# Why heating mixes $K_1$ and $K_2$: comments in the margin

**Beside the energy density.** The angle $\theta$ runs from the film normal to the magnetisation. The intrinsic anisotropy, without the shape energy, is

$$E(\theta)=K_1\sin^2\theta+K_2\sin^4\theta .$$

The reduced magnetisation is $m=M(T)/M(0)$. For single-ion anisotropy at low temperature the two constants obey

$$K_1(T)=\left[K_1(0)+\tfrac87K_2(0)\right]m^3-\tfrac87K_2(0)\,m^{10},\qquad K_2(T)=K_2(0)\,m^{10}.$$

The comments below show where the fraction $8/7$ comes from, and what happens to a Co/Pt multilayer with positive $K_2$ when it is left out.

**Beside the words "single-ion".** They stand for four premises.

1. The spins are classical unit vectors $\mathbf s$, parallel to one another at zero temperature.
2. Each spin carries the same anisotropy energy, a function of its own direction alone.
3. The free energy is kept to first order in this anisotropy.
4. Without anisotropy, the directions of a spin are distributed with axial symmetry about the magnetisation direction $\mathbf n$.

Isotropic exchange does not depend on $\mathbf n$. The angular part of the free energy is therefore the thermal average of the single-ion energy, taken in the isotropic ensemble. $K_1(T)$ and $K_2(T)$ are the coefficients of $\sin^2\theta$ and $\sin^4\theta$ in that average.

**Beside the choice of numbers.** The multilayer is a model: a homogeneous, laterally extended film with one $m$ for all its spins. Its assumed zero-temperature parameters are $K_1(0)=$ 680 kJ/m³, $K_2(0)=$ 100 kJ/m³ and a volume-averaged magnetisation $M(0)=$ 10⁶ A/m. The film is considered at the temperature where $m=$ 0.9.

## An attempt that is wrong

**Wrong from here to the next heading.** "The Callen–Callen law gives an anisotropy term of order $l$ the factor $m^{l(l+1)/2}$. The term $\sin^2\theta$ is of second order, so $l=2$ and the factor is $m^3$. The term $\sin^4\theta$ is of fourth order, so $l=4$ and the factor is $m^{10}$. Hence

$$K_1(T)=K_1(0)\,m^3,\qquad K_2(T)=K_2(0)\,m^{10}.\qquad\text{(wrong)}$$

For the model film this gives $K_1=$ 496 kJ/m³ and $K_2=$ 34.9 kJ/m³. The shape energy subtracts $\tfrac12\mu_0M^2=$ 509 kJ/m³ from the first constant and leaves −13.2 kJ/m³. The first constant is negative and the second positive, so the magnetisation leaves the normal and settles on a cone at 25.8 degrees."

## The symptom

**Beside the wrong pair: write the same energy with cosines.** Put $\sin^2\theta=1-\cos^2\theta$. Then

$$E=K_1+K_2-(K_1+2K_2)\cos^2\theta+K_2\cos^4\theta .$$

The attempt's rule reads the order off the power. Applied here, it multiplies the coefficient $K_1+2K_2$ by $m^3$ and the coefficient $K_2$ by $m^{10}$. Translated back into sines, that is

$$K_1(T)=\left[K_1(0)+2K_2(0)\right]m^3-2K_2(0)\,m^{10}.\qquad\text{(also wrong)}$$

For the model film the sine form gave 496 kJ/m³, and the cosine form gives 572 kJ/m³. One energy function cannot have two values of $K_1$ at one temperature. The rule depends on notation, so it is no law for the film.

**Beside the same pair: switch $K_1(0)$ off.** The cosine test shows that the rule fails, but not which way the answer should move. For that, let the spins have $\sin^4$ anisotropy alone. The wrong pair then says that $K_1$ stays zero at every temperature.

Tilt $\mathbf n$ by a small angle $\theta$ from the normal. To leading order, the part of $\mathbf s$ in the film plane is a two-component vector $\boldsymbol\theta+\boldsymbol\delta$. Here $\boldsymbol\theta$ has length $\theta$, and $\boldsymbol\delta$ is the thermal deviation, with zero mean and no preferred direction in the plane. The average of the fourth power is

$$\left\langle|\boldsymbol\theta+\boldsymbol\delta|^4\right\rangle=\theta^4+2\theta^2\langle\delta^2\rangle+4\langle(\boldsymbol\theta\cdot\boldsymbol\delta)^2\rangle+\dots$$

The terms not written are independent of $\theta$ or vanish by symmetry. In two dimensions $\langle(\boldsymbol\theta\cdot\boldsymbol\delta)^2\rangle=\tfrac12\theta^2\langle\delta^2\rangle$, so the coefficient of $\theta^2$ is $4\langle\delta^2\rangle$. The loss of magnetisation is $1-m=\tfrac12\langle\delta^2\rangle$ to the same order. Therefore

$$K_1(T)\simeq 8K_2(0)\,(1-m)\qquad\text{when }K_1(0)=0 .$$

Thermal spread turns a quartic energy well into one with a quadratic part. A positive $K_2$ feeds a positive $K_1$, and the wrong pair misses this.

## The faulty line

**Beside "the term $\sin^4\theta$ is of fourth order, so $l=4$".** This is the line that fails. The index $l$ labels a Legendre polynomial, not a power of the sine. The function $\sin^2\theta$ consists of a constant and an $l=2$ part. The function $\sin^4\theta$ consists of a constant, an $l=2$ part and an $l=4$ part. The whole $l=2$ content of the energy must receive the factor $m^3$, and a share of it sits inside the $K_2$ term. Scaling $K_1$ by $m^3$ alone leaves that share out.

## The mended derivation

**Beside "expand in Legendre polynomials".** With $x=\cos\theta$,

$$P_2(x)=\tfrac12(3x^2-1),\qquad P_4(x)=\tfrac18(35x^4-30x^2+3).$$

Solving for the powers gives

$$x^2=\tfrac13+\tfrac23P_2,\qquad x^4=\tfrac15+\tfrac47P_2+\tfrac8{35}P_4 .$$

Insert these into $\sin^2\theta=1-x^2$ and $\sin^4\theta=1-2x^2+x^4$:

$$\sin^2\theta=\tfrac23-\tfrac23P_2,\qquad \sin^4\theta=\tfrac8{15}-\tfrac{16}{21}P_2+\tfrac8{35}P_4 .$$

The coefficient $-\tfrac{16}{21}$ is the sum of $-\tfrac43$ from $-2x^2$ and $+\tfrac47$ from $x^4$. The energy becomes

$$E=\text{const}+\kappa_2P_2+\kappa_4P_4,\qquad \kappa_2=-\tfrac23\left(K_1+\tfrac87K_2\right),\qquad \kappa_4=\tfrac8{35}K_2 .$$

The fraction $8/7$ is the ratio of the $P_2$ content of $\sin^4\theta$ to that of $\sin^2\theta$, namely $\tfrac{16}{21}$ divided by $\tfrac23$.

**Beside "each order scales by itself".** Let $u=\mathbf s\cdot\mathbf n$, and let $\varphi$ be the azimuth of $\mathbf s$ about $\mathbf n$. The cosine of the angle between the spin and the film normal is

$$ux+\sqrt{1-u^2}\,\sqrt{1-x^2}\,\cos\varphi .$$

By the addition theorem for spherical harmonics, $P_l$ of this cosine equals $P_l(u)P_l(x)$ plus terms in $\cos\varphi,\dots,\cos l\varphi$. Those terms average to zero because the distribution is axially symmetric. What remains is

$$\langle P_l\rangle_{\text{about the normal}}=r_l\,P_l(\cos\theta),\qquad r_l=\langle P_l(u)\rangle .$$

The average keeps the shape of each $P_l$ and multiplies it by a number. It does not do so for $\sin^4\theta$, because $r_2$ and $r_4$ differ. This is the reason for translating into Legendre polynomials before any temperature factor is applied.

**Beside the exponent $l(l+1)/2$.** Write $\varepsilon=1-m=\langle1-u\rangle$. At low temperature $u$ is close to 1, and $P_l(1)=1$ with slope $P_l'(1)=l(l+1)/2$. If the higher moments of $1-u$ are of higher order in $\varepsilon$, then

$$r_l=1-\tfrac12l(l+1)\,\varepsilon+\dots$$

The power $m^{l(l+1)/2}$ has the same first-order expansion.

A molecular field carries the agreement one order further. Its weight is $e^{\xi u}$, where $\xi$ is the molecular-field energy of a spin divided by $k_BT$. Put $t=1-u$, and extend the upper limit of $t$ from 2 to infinity, which drops terms proportional to $e^{-2\xi}$ times powers of $\xi$. The moments are $\langle t^k\rangle=k!/\xi^k$, so $\varepsilon=1/\xi$, and

$$r_2=1-3\varepsilon+3\varepsilon^2=m^3+\varepsilon^3,$$

$$r_4=1-10\varepsilon+45\varepsilon^2+O(\varepsilon^3)=m^{10}+O(\varepsilon^3).$$

Through second order in $1-m$ the factors are therefore $m^3$ for $l=2$ and $m^{10}$ for $l=4$.

**Beside "hence".** Apply the two factors to the two Legendre coefficients:

$$K_1(T)+\tfrac87K_2(T)=\left[K_1(0)+\tfrac87K_2(0)\right]m^3,\qquad K_2(T)=K_2(0)\,m^{10}.$$

Subtract $\tfrac87$ of the second equation from the first:

$$\boxed{K_1(T)=\left[K_1(0)+\tfrac87K_2(0)\right]m^3-\tfrac87K_2(0)\,m^{10}}$$

The negative last term does not mean that $K_2$ pulls $K_1$ down. Both terms with $K_2(0)$ together give $\tfrac87K_2(0)(m^3-m^{10})$, which is positive for $K_2(0)>0$ and $0<m<1$.

**Beside the boxed line: run the symptom again.** Expanding about $m=1$ gives

$$K_1(T)\simeq K_1(0)-\left[3K_1(0)-8K_2(0)\right](1-m).$$

With $K_1(0)=0$ this is $8K_2(0)(1-m)$, the result found from the thermal deviations in the film plane. The cosine form now agrees too, because the Legendre coefficients of a function do not depend on how the function is written.

## The size of the error

**Beside the wrong $K_1$.** Wrong minus mended is

$$\Delta K_1=-\tfrac87K_2(0)\left(m^3-m^{10}\right).$$

For the model film this is −43.5 kJ/m³, or −8.06 percent of the mended $K_1$. The value of $K_2$ is the same in both versions.

**Beside "excluding the shape energy".** The shape energy of the extended film is $\tfrac12\mu_0M^2\cos^2\theta$. Apart from a constant, it adds $-\tfrac12\mu_0M^2$ to the coefficient of $\sin^2\theta$. It is quadratic in the magnetisation and scales as $m^2$, so it joins after the single-ion scaling:

$$K_{\text{eff}}(T)=K_1(T)-\tfrac12\mu_0M(0)^2m^2 .$$

This subtraction leaves $\Delta K_1$ unchanged while the quantity it falsifies becomes smaller. In the model film the error reverses the sign of $K_{\text{eff}}$.

**Beside "easy axis or easy cone".** With $y=\sin^2\theta$ between 0 and 1, the total energy is $K_{\text{eff}}\,y+K_2\,y^2$ plus a constant. For $K_2>0$ there are three cases.

- $K_{\text{eff}}\ge0$: the minimum is at $y=0$, along the normal.
- $-2K_2<K_{\text{eff}}<0$: the minimum is a cone with $\sin^2\theta=-K_{\text{eff}}/(2K_2)$.
- $K_{\text{eff}}\le-2K_2$: the minimum lies in the film plane.

The wrong constants fall into the second case and the mended ones into the first.

$K_{\text{eff}}$ is plotted against $m$ for both versions, with $K_1(0)=$ 680 kJ/m³, $K_2(0)=$ 100 kJ/m³ and $M(0)=$ 10⁶ A/m held fixed. The curves start together at $m=1$ and separate on heating: the wrong one crosses zero at $m=$ 0.924, the mended one only at $m=$ 0.821. Between these two crossings the wrong version has already lost the perpendicular axis that the mended one keeps.

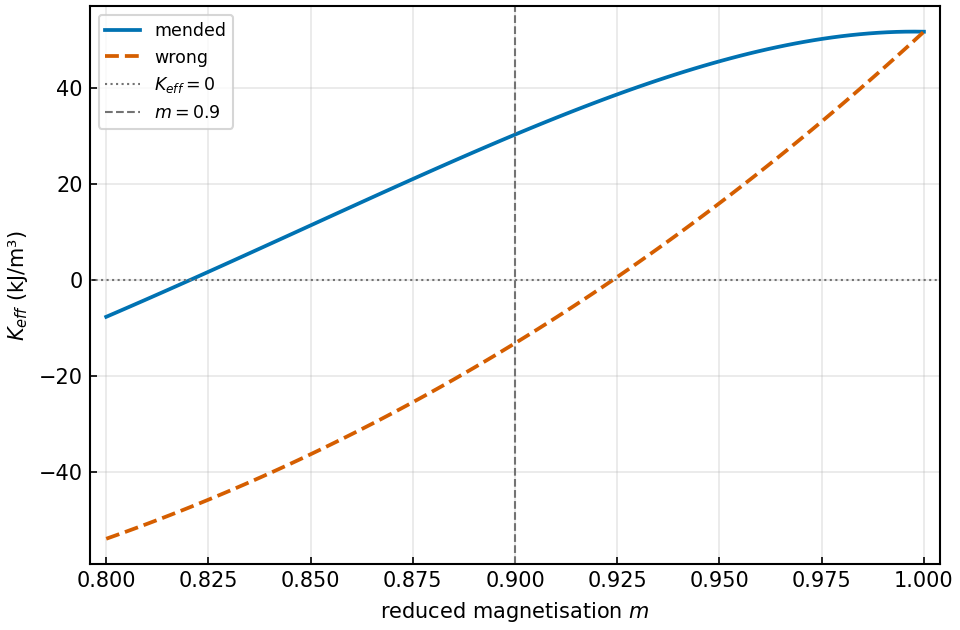

**Beside "thermal stability".** Let a bit reverse by coherent rotation through the film plane, with the shape coefficient of the extended film. The barrier per volume is the energy at $y=1$ minus the energy at the minimum:

$$b=K_{\text{eff}}+K_2\ \ \text{(axis)},\qquad b=\frac{(K_{\text{eff}}+2K_2)^2}{4K_2}\ \ \text{(cone)}.$$

| Quantity at $m=$ 0.9 | Wrong | Mended |
|---|---|---|
| $K_1$ in kJ/m³ | 496 | 539 |
| $K_2$ in kJ/m³ | 34.9 | 34.9 |
| $K_{\text{eff}}$ in kJ/m³ | −13.2 | 30.2 |
| Angle of the minimum in degrees | 25.8 | 0 |
| Barrier $b$ in kJ/m³ | 22.9 | 65.1 |

The stability factor is $bV/(k_BT)$ for a bit of volume $V$. At equal volume and temperature the mended factor is 2.84 times the wrong one. The slip thus predicts a tilted, less stable bit where the model has a perpendicular one.

**Beside "low temperature": do the powers suffice for this verdict?** The molecular-field averages $r_2$ and $r_4$ can be computed without expansion. At the same $m$ they give $K_1=$ 539.2 kJ/m³ and $K_2=$ 35.5 kJ/m³, against 539.2 and 34.9 kJ/m³ from the powers. $K_{\text{eff}}$ stays positive, so the perpendicular axis does not hinge on replacing the averages by powers.

**Beside "fit the exponent of $K_1$".** The logarithmic slope of the boxed result at $m=1$ is

$$\left.\frac{d\ln K_1}{d\ln m}\right|_{m=1}=3-8\,\frac{K_2(0)}{K_1(0)} .$$

For the model film it is 1.82, although the intrinsic anisotropy is entirely single-ion. A slope below 3 is therefore no proof of a different mechanism when $K_2$ is positive. If $K_2(0)>\tfrac38K_1(0)>0$, the slope is negative and $K_1$ first rises on heating. The combination to plot against $m^3$ is $K_1+\tfrac87K_2$, with the shape energy removed from $K_1$ first.